\section*{Question: How do the Legendre coefficients of an atom--diatom potential change when the molecular origin moves?}

I have a rigid-rotor surface for Mg with HCl, stored as the radial coefficients in
\begin{equation}
V(R,\theta)=\sum_{l=0}^{\infty}V_l(R)\,P_l(\cos\theta),
\label{eq:exp}
\end{equation}
with $R$ measured from the centre of mass of HCl. I need the same surface about the centre of mass of DCl, which lies a small distance $\delta$ further along the bond. I would like a formula for the change of each $V_l$ to first order in $\delta$.

My attempt was to replace $R$ by $R+\delta\cos\theta$ and expand again. When I try this on the dipole potential $\cos\theta/R^2$, it produces an isotropic term $-2\delta/(3R^3)$. That term does not satisfy Laplace's equation, so something is missing. What is the right formula, including its sign? Can it be derived in two independent ways, and what does each derivation assume? What does it give for a homonuclear molecule?

\section*{Answer}

Moving the origin changes the angle as well as the distance, and your substitution leaves out the change of angle. If the origin moves by $\delta$ in the direction $\theta=0$, the coefficients change by
\begin{equation}
\begin{split}
\Delta V_l=\delta\,\Bigg\{&\frac{l}{2l-1}\left[V'_{l-1}-\frac{l-1}{R}V_{l-1}\right]\\
&+\frac{l+1}{2l+3}\left[V'_{l+1}+\frac{l+2}{R}V_{l+1}\right]\Bigg\}+O(\delta^2).
\end{split}
\label{eq:main}
\end{equation}
A prime means $d/dR$, and the first term is absent for $l=0$. I derive this once from the geometry in position space and once from the translation of plane waves, list the premises of each route, and then apply it to your cases.

\subsection*{Conventions}

Let $\mathbf u$ be the unit vector along the molecular axis that defines $\theta=0$ and the $z$ direction. The atom is treated as a point particle and the molecule as rigid and linear. The energy is then invariant under rotation about the axis and is a function of $R$ and $x=\cos\theta$. The Legendre polynomials have $P_l(1)=1$ and obey $\int_{-1}^{1}P_lP_n\,dx=2/(2l+1)$ for $n=l$, the integral being zero for $n\neq l$. The coefficients in \eqref{eq:exp} are therefore
\begin{equation}
V_l(R)=\frac{2l+1}{2}\int_{-1}^{1}V(R,x)\,P_l(x)\,dx .
\label{eq:proj}
\end{equation}

The new origin lies at $\delta\,\mathbf u$ from the old one, and $\delta$ may have either sign. An atom at position $\mathbf R$ relative to the new origin is at $\mathbf R_o=\mathbf R+\delta\,\mathbf u$ relative to the old one. The energy of a given arrangement does not depend on the choice of origin, so the surface in the new coordinates is
\begin{equation}
U(\mathbf R)=V(\mathbf R+\delta\,\mathbf u).
\label{eq:shift}
\end{equation}
This plus sign fixes the sign of \eqref{eq:main}. The coefficients $U_l$ are defined from $U$ as in \eqref{eq:proj}, and
\begin{equation}
\Delta V_l(R)=U_l(R)-V_l(R)
\end{equation}
compares the old and new coefficients at the same numerical value of $R$.

I take $|\delta|<R$. The sphere of radius $R$ about the new origin then lies in the shell
\begin{equation}
S:\qquad R-|\delta|\le|\mathbf R_o|\le R+|\delta|
\end{equation}
about the old origin, and this shell does not contain the old origin itself.

\subsection*{Route 1: geometry and projection}

Assume that $V$ has continuous second derivatives with respect to position in a neighbourhood of $S$.

\textbf{Old coordinates in terms of new ones.} The length of $\mathbf R_o$ and its component along the axis give
\begin{equation}
R_o=\sqrt{R^2+2R\delta x+\delta^2},\qquad x_o=\frac{Rx+\delta}{R_o},
\label{eq:geom}
\end{equation}
and $U(R,x)=V(R_o,x_o)$. Expanding both to first order,
\begin{equation}
R_o=R+\delta x+O(\delta^2),\qquad x_o=x+\frac{\delta}{R}(1-x^2)+O(\delta^2).
\end{equation}
The chain rule then yields
\begin{equation}
U=V+\delta\,W+O(\delta^2),\qquad
W=x\,\frac{\partial V}{\partial R}+\frac{1-x^2}{R}\,\frac{\partial V}{\partial x}.
\label{eq:W}
\end{equation}
By \eqref{eq:shift}, $W$ is $\partial V/\partial z$ written in polar coordinates. Your substitution kept its first term and dropped its second.

\textbf{Projection.} We need the Legendre coefficients $W_l$ of $W$. In the first term of $W$ the radial derivative can be taken outside the integral over $x$, because $\partial V/\partial R$ is continuous. In the second term we integrate by parts, and the boundary terms vanish because $1-x^2=0$ at both ends. This gives
\begin{equation}
W_l=\frac{2l+1}{2}\left\{\frac{d}{dR}\int_{-1}^{1}V\,xP_l\,dx
-\frac1R\int_{-1}^{1}V\,\frac{d}{dx}\left[(1-x^2)P_l\right]dx\right\}.
\label{eq:parts}
\end{equation}

\textbf{Reduction of the two weights.} The Legendre recurrence relations are
\begin{align}
(2l+1)\,xP_l&=l\,P_{l-1}+(l+1)\,P_{l+1},\label{eq:rec1}\\
(2l+1)(1-x^2)\frac{dP_l}{dx}&=l(l+1)\,(P_{l-1}-P_{l+1}).\label{eq:rec2}
\end{align}
The first reduces the weight in the first integral of \eqref{eq:parts}. The weight in the second integral is $(1-x^2)\,dP_l/dx-2xP_l$, so we subtract twice \eqref{eq:rec1} from \eqref{eq:rec2}:
\begin{equation}
(2l+1)\frac{d}{dx}\left[(1-x^2)P_l\right]=l(l-1)\,P_{l-1}-(l+1)(l+2)\,P_{l+1}.
\label{eq:rec3}
\end{equation}
Both integrals are now combinations of
\begin{equation}
\int_{-1}^{1}VP_{l-1}\,dx=\frac{2V_{l-1}}{2l-1},\qquad
\int_{-1}^{1}VP_{l+1}\,dx=\frac{2V_{l+1}}{2l+3}.
\end{equation}
Inserting them in \eqref{eq:parts},
\begin{equation}
\begin{split}
W_l={}&\frac{l}{2l-1}V'_{l-1}+\frac{l+1}{2l+3}V'_{l+1}\\
&-\frac1R\left[\frac{l(l-1)}{2l-1}V_{l-1}-\frac{(l+1)(l+2)}{2l+3}V_{l+1}\right].
\end{split}
\end{equation}
Collecting the terms in $V_{l-1}$ and in $V_{l+1}$ and multiplying by $\delta$ gives \eqref{eq:main}. The radial derivatives come from the change of distance, and the terms in $1/R$ come from the change of angle.

\textbf{Remainder.} Let $M$ be the maximum of $|\partial^2V/\partial z^2|$ on $S$. The segment from $\mathbf R$ to $\mathbf R+\delta\,\mathbf u$ lies in $S$, so Taylor's theorem gives $|U-V-\delta W|\le M\delta^2/2$ at every angle. The Cauchy--Schwarz inequality gives $\int_{-1}^{1}|P_l|\,dx\le2/\sqrt{2l+1}$. The error $e_l=\Delta V_l-\delta W_l$ of the first-order formula therefore obeys
\begin{equation}
|e_l|\le\tfrac12\sqrt{2l+1}\;M\,\delta^2 .
\label{eq:bound}
\end{equation}

\subsection*{Route 2: translation of plane waves}

Assume that $V$ is infinitely differentiable in a neighbourhood of $S$. Multiply it by a smooth radial cutoff that equals one on a slightly thicker shell and falls to zero within that neighbourhood. This leaves $U$ unchanged on the sphere of radius $R$, and it leaves each $V_l$ unchanged near $R$. The product, which I again call $V$, is smooth and vanishes outside a bounded region. It therefore has a Fourier representation
\begin{equation}
V(\mathbf R)=\int d^3k\;F(\mathbf k)\,e^{i\mathbf k\cdot\mathbf R},
\label{eq:fourier}
\end{equation}
in which $F$ decreases faster than any power of $k$.

\textbf{Legendre coefficients as Bessel integrals.} The transform shares the axial symmetry of $V$. With $y=\hat{\mathbf k}\cdot\mathbf u$ we can write
\begin{equation}
F(\mathbf k)=\sum_{n=0}^{\infty}F_n(k)\,P_n(y).
\end{equation}
Rayleigh's expansion of a plane wave in spherical Bessel functions is
\begin{equation}
e^{i\mathbf k\cdot\mathbf R}=\sum_{l=0}^{\infty}(2l+1)\,i^l\,j_l(kR)\,P_l(\hat{\mathbf k}\cdot\hat{\mathbf R}).
\end{equation}
By the addition theorem, the average of $P_l(\hat{\mathbf k}\cdot\hat{\mathbf R})$ over the azimuth of $\mathbf k$ about the axis is $P_l(y)P_l(x)$. The integral over $y$ in \eqref{eq:fourier} then selects $n=l$, and the coefficient of $P_l(x)$ is
\begin{equation}
V_l(R)=\int_0^\infty k^2\,a_l(k)\,j_l(kR)\,dk,\qquad a_l=4\pi\,i^l F_l .
\label{eq:hankel}
\end{equation}

\textbf{The shift as a phase.} Inserting \eqref{eq:fourier} in \eqref{eq:shift} shows that the transform of $U$ is $F\,e^{ik\delta y}$. Its coefficient of $P_l(y)$ follows by projection, and \eqref{eq:hankel} applied to $U$ gives
\begin{equation}
U_l(R)=\int_0^\infty k^2\,j_l(kR)\sum_{n=0}^{\infty}T_{ln}(k\delta)\,a_n(k)\,dk,
\label{eq:finite}
\end{equation}
where
\begin{equation}
T_{ln}(t)=i^{\,l-n}\,\frac{2l+1}{2}\int_{-1}^{1}P_l(y)\,e^{ity}\,P_n(y)\,dy .
\label{eq:T}
\end{equation}
No expansion in $\delta$ has been made up to here.

\textbf{Selection rule.} The term of order $t^p$ in \eqref{eq:T} contains $\int_{-1}^{1}P_l\,y^pP_n\,dy$. A Legendre polynomial is orthogonal to every polynomial of lower degree, so this integral vanishes for $|l-n|>p$. By parity it also vanishes when $l+n+p$ is odd. At order zero $T$ is the unit matrix, and at first order it connects $l$ with $n=l\pm1$.

\textbf{First-order elements.} The leading coefficient of $P_n$ is $c_n=(2n)!/[2^n(n!)^2]$. Hence $yP_n$ equals $(c_n/c_{n+1})P_{n+1}$ plus a polynomial of lower degree, with $c_n/c_{n+1}=(n+1)/(2n+1)$. Orthogonality gives
\begin{equation}
\int_{-1}^{1}y\,P_nP_{n+1}\,dy=\frac{2(n+1)}{(2n+1)(2n+3)}.
\end{equation}
The linear term $ity$ of the exponential supplies one factor $i$. Combined with $i^{\,l-n}$, it gives $-1$ for $n=l-1$ and $+1$ for $n=l+1$, so that
\begin{equation}
T_{l,l-1}=-\frac{l}{2l-1}\,t+O(t^3),\qquad
T_{l,l+1}=\frac{l+1}{2l+3}\,t+O(t^3).
\label{eq:T1}
\end{equation}
To first order, \eqref{eq:finite} becomes
\begin{equation}
\Delta V_l=\delta\int_0^\infty k^2\left[-\frac{l}{2l-1}\,a_{l-1}+\frac{l+1}{2l+3}\,a_{l+1}\right]k\,j_l(kR)\,dk .
\label{eq:dk}
\end{equation}

\textbf{Return to position space.} In \eqref{eq:dk} the amplitudes $a_{l\pm1}$ multiply $j_l$, whereas \eqref{eq:hankel} pairs them with $j_{l\pm1}$. The ladder relations of the spherical Bessel functions connect these orders:
\begin{align}
-k\,j_l(kR)&=\left(\frac{d}{dR}-\frac{l-1}{R}\right)j_{l-1}(kR),\\
k\,j_l(kR)&=\left(\frac{d}{dR}+\frac{l+2}{R}\right)j_{l+1}(kR).
\end{align}
Use the first with $a_{l-1}$ and the second with $a_{l+1}$. The operators in parentheses do not contain $k$, and the rapid decrease of the amplitudes lets us take them outside the integral. The remaining integrals are $V_{l-1}$ and $V_{l+1}$ by \eqref{eq:hankel}. Thus, to first order,
\begin{equation}
\Delta V_l=\delta\left[\frac{l}{2l-1}\left(\frac{d}{dR}-\frac{l-1}{R}\right)V_{l-1}
+\frac{l+1}{2l+3}\left(\frac{d}{dR}+\frac{l+2}{R}\right)V_{l+1}\right],
\end{equation}
which is \eqref{eq:main} again. The cutoff has dropped out, since this expression involves the coefficients and their slopes at the single radius $R$.

\textbf{Remainder.} For real $s$ one has $|e^{is}-1-is|\le s^2/2$. The part of $U$ omitted at first order is therefore at most $M_F\delta^2/2$ in magnitude, where
\begin{equation}
M_F=\int d^3k\;k_z^2\,|F(\mathbf k)| .
\end{equation}
Projection on $P_l$ gives the bound \eqref{eq:bound} with $M_F$ in place of $M$.

\subsection*{What each route assumes}

\textbf{Both routes} take the surface to be axially symmetric and the shift to lie along the symmetry axis, so that $U$ is again a function of $R$ and $x$. Both take $\delta$ to be a constant with $|\delta|<R$, keep the direction $\mathbf u$ fixed, and start from \eqref{eq:shift}. Both use the orthogonality of the Legendre polynomials. Neither assumes a small anisotropy, a finite number of coefficients, or a particular radial form.

\textbf{Route 1} is local. It needs two continuous derivatives of $V$ near the shell $S$ and no information about the surface elsewhere, so a singular core inside the shell does not affect it. Its tools are the chain rule, Taylor's theorem and the recurrences \eqref{eq:rec1} and \eqref{eq:rec2}. Because we projected first and integrated by parts, the series \eqref{eq:exp} was not differentiated term by term.

\textbf{Route 2} represents the surface in all of space. It needs a Fourier transform that decreases fast enough for $M_F$ to be finite and for the radial derivatives to pass through the integrals. The cutoff and the stronger premise of infinite differentiability secure this. Its tools are Rayleigh's expansion, the addition theorem and the Bessel ladder relations. It uses neither the coordinate change \eqref{eq:geom} nor any angular derivative, and its terms in $1/R$ come from the Bessel functions. It also supplies the finite-shift formula \eqref{eq:finite} and the selection rule at each order in $\delta$.

\textbf{The error bounds} are related. Differentiating \eqref{eq:fourier} twice with respect to $z$ shows that $M\le M_F$, so the bound from Route 1 is at least as tight as that from Route 2. By \eqref{eq:bound}, the first-order change of a given coefficient has a small relative error if $\sqrt{2l+1}\,M|\delta|\ll2|W_l|$. This condition involves the curvature of the surface as well as the size of the shift.

\subsection*{Your dipole test and other inverse powers}

For an electrostatic multipole series, $V_l=Q_l/R^{l+1}$ with constant $Q_l$. The second bracket of \eqref{eq:main} vanishes, because $V'_{l+1}=-(l+2)V_{l+1}/R$. The first bracket equals $-(2l-1)Q_{l-1}/R^{l+1}$, so to first order
\begin{equation}
\Delta Q_l=-l\,\delta\,Q_{l-1}.
\end{equation}
For charges $q_i$ at positions $z_i$ on the axis, $Q_l$ is proportional to $\sum_iq_iz_i^l$, and replacing $z_i$ by $z_i-\delta$ gives the same rule. In your example $V_1=1/R^2$, and the change of angle adds $+2\delta/(3R^3)$ to the isotropic term. This cancels the term you found and leaves the quadrupole term $-2\delta P_2/R^3$.

For a tail with $V_0=-C_0/R^6$ and $V_2=-C_2/R^6$ and no other coefficients, the first-order changes are
\begin{equation}
\Delta V_1=\frac{\delta}{R^7}\left(6C_0+\frac65C_2\right),\qquad
\Delta V_3=\frac{24}{5}\,\frac{\delta\,C_2}{R^7}.
\end{equation}
The sign can be checked with $C_2=0$, $C_0>0$ and $\delta>0$. An atom at $\theta=0$ and distance $R$ from the new origin is at distance $R+\delta$ from the old one. It is attracted less strongly than at distance $R$, in agreement with $\Delta V_1>0$.

\subsection*{A homonuclear surface}

About the bond midpoint a homonuclear surface obeys $V(R,-x)=V(R,x)$, so its odd coefficients vanish. Equation \eqref{eq:main} connects coefficients of opposite parity. The even coefficients are therefore unchanged at first order, and the shift creates odd ones:
\begin{align}
U_1&=\delta\left[V_0'+\frac25\left(V_2'+\frac{3V_2}{R}\right)\right],\\
U_3&=\delta\left[\frac35\left(V_2'-\frac{2V_2}{R}\right)+\frac49\left(V_4'+\frac{5V_4}{R}\right)\right].
\end{align}
For this surface $V(-\mathbf R)=V(\mathbf R)$, so \eqref{eq:shift} implies that reversing $\delta$ multiplies $U_l$ by $(-1)^l$. The odd coefficients are thus odd functions of $\delta$. If $V$ has three continuous derivatives, the remainders in these two formulas are of order $\delta^3$.

\subsection*{From Mg--HCl to Mg--DCl}

Treating isotopic substitution as a shift of origin requires two further premises. The surface is a Born--Oppenheimer surface, independent of the nuclear masses, and both molecules are rigid with the same bond length $r$.

Let $\mathbf u$ point from Cl to H, so that $\theta=0$ is the linear arrangement with Mg at the hydrogen end. The centre of mass of HCl lies at $r\,m_{\rm H}/(m_{\rm H}+m_{\rm Cl})$ from the chlorine nucleus. Subtracting this from the corresponding distance for DCl gives
\begin{equation}
\delta=r\,\frac{m_{\rm Cl}\,(m_{\rm D}-m_{\rm H})}{(m_{\rm H}+m_{\rm Cl})(m_{\rm D}+m_{\rm Cl})},
\end{equation}
which is positive. If your table puts $\theta=0$ at the chlorine end, use the opposite sign of $\delta$.

Take masses of 1.007825 amu for H, 2.014102 amu for D and 34.968853 amu for $^{35}$Cl. With an assumed model bond length of 1.3~\AA, the shift is 0.0344~\AA.

To compare \eqref{eq:main} with a full re-expansion, take a model surface with three coefficients. With $\rho=R/R_m$,
\begin{equation}
\begin{aligned}
V_0&=\epsilon\,(\rho^{-12}-2\rho^{-6}),\\
V_1&=\epsilon\,(A_1\rho^{-12}-B_1\rho^{-7}),\\
V_2&=\epsilon\,(A_2\rho^{-12}-B_2\rho^{-6}).
\end{aligned}
\end{equation}
All its parameters are assumed: $\epsilon$ = 10 meV, $R_m$ = 4.5~\AA, $A_1$ = 0.5, $B_1$ = 0.4, $A_2$ = 0.6 and $B_2$ = 0.4. The numbers below belong to this model.

The table is for $R$ = 4~\AA, with energies in meV. The column $\delta W_l$ is the first-order formula \eqref{eq:main}. The column $\Delta V_l$ comes from inserting \eqref{eq:geom} in the surface without expansion and doing the projection \eqref{eq:proj} by numerical quadrature. The last column is the factor by which the error $e_l$ falls when the shift is halved.

\begin{center}
\begin{tabular}{crrrrr}
\hline
$l$ & $V_l$ & $\delta W_l$ & $\Delta V_l$ & $e_l$ & $e_l(\delta)/e_l(\delta/2)$\\
\hline
0 & $0.553$ & $-0.458$ & $-0.395$ & $0.063$ & 3.98\\
1 & $11.427$ & $-2.827$ & $-2.782$ & $0.046$ & 3.78\\
2 & $16.550$ & $-1.113$ & $-0.936$ & $0.176$ & 3.98\\
3 & $0$ & $-1.446$ & $-1.404$ & $0.042$ & 3.73\\
4 & $0$ & $0$ & $0.060$ & $0.060$ & 3.96\\
\hline
\end{tabular}
\end{center}

The ratios in the last column are near 4, the value for an error proportional to $\delta^2$. The shift is 0.86 per cent of $R$, yet it changes $V_1$ by 24 per cent at this radius. The first-order formula gives $\Delta V_1$ with a relative error of 1.6 per cent and $\Delta V_2$ with a relative error of 19 per cent. As the selection rule allows, this model surface, which ends at $l=2$ about the HCl centre of mass, acquires an $l=3$ term at first order about the DCl centre of mass, and its $l=4$ term begins at second order.

How far can the origin move before the first-order formula fails? The plot compares the full changes $\Delta V_l$ with the straight lines $\delta W_l$ for $l=1$, 2 and 3 as the shift grows, for the same model at $R$ = 4 Å, with the HCl to DCl value of 0.0344 Å marked. Each line is tangent to its curve at $\delta=0$, but the useful range depends on the coefficient: $\Delta V_1$ and $\Delta V_3$ stay close to their lines throughout, whereas $\Delta V_2$ has already bent visibly away at the isotopic shift.

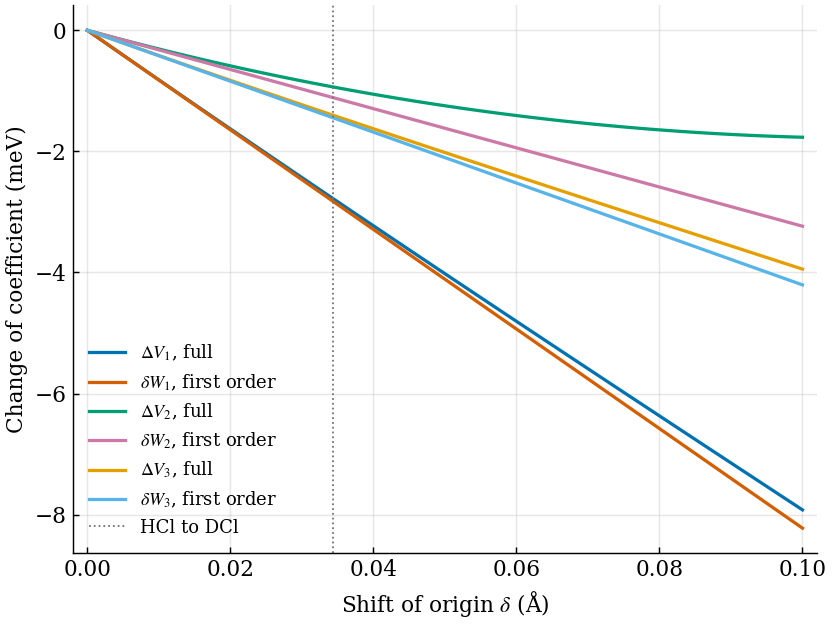

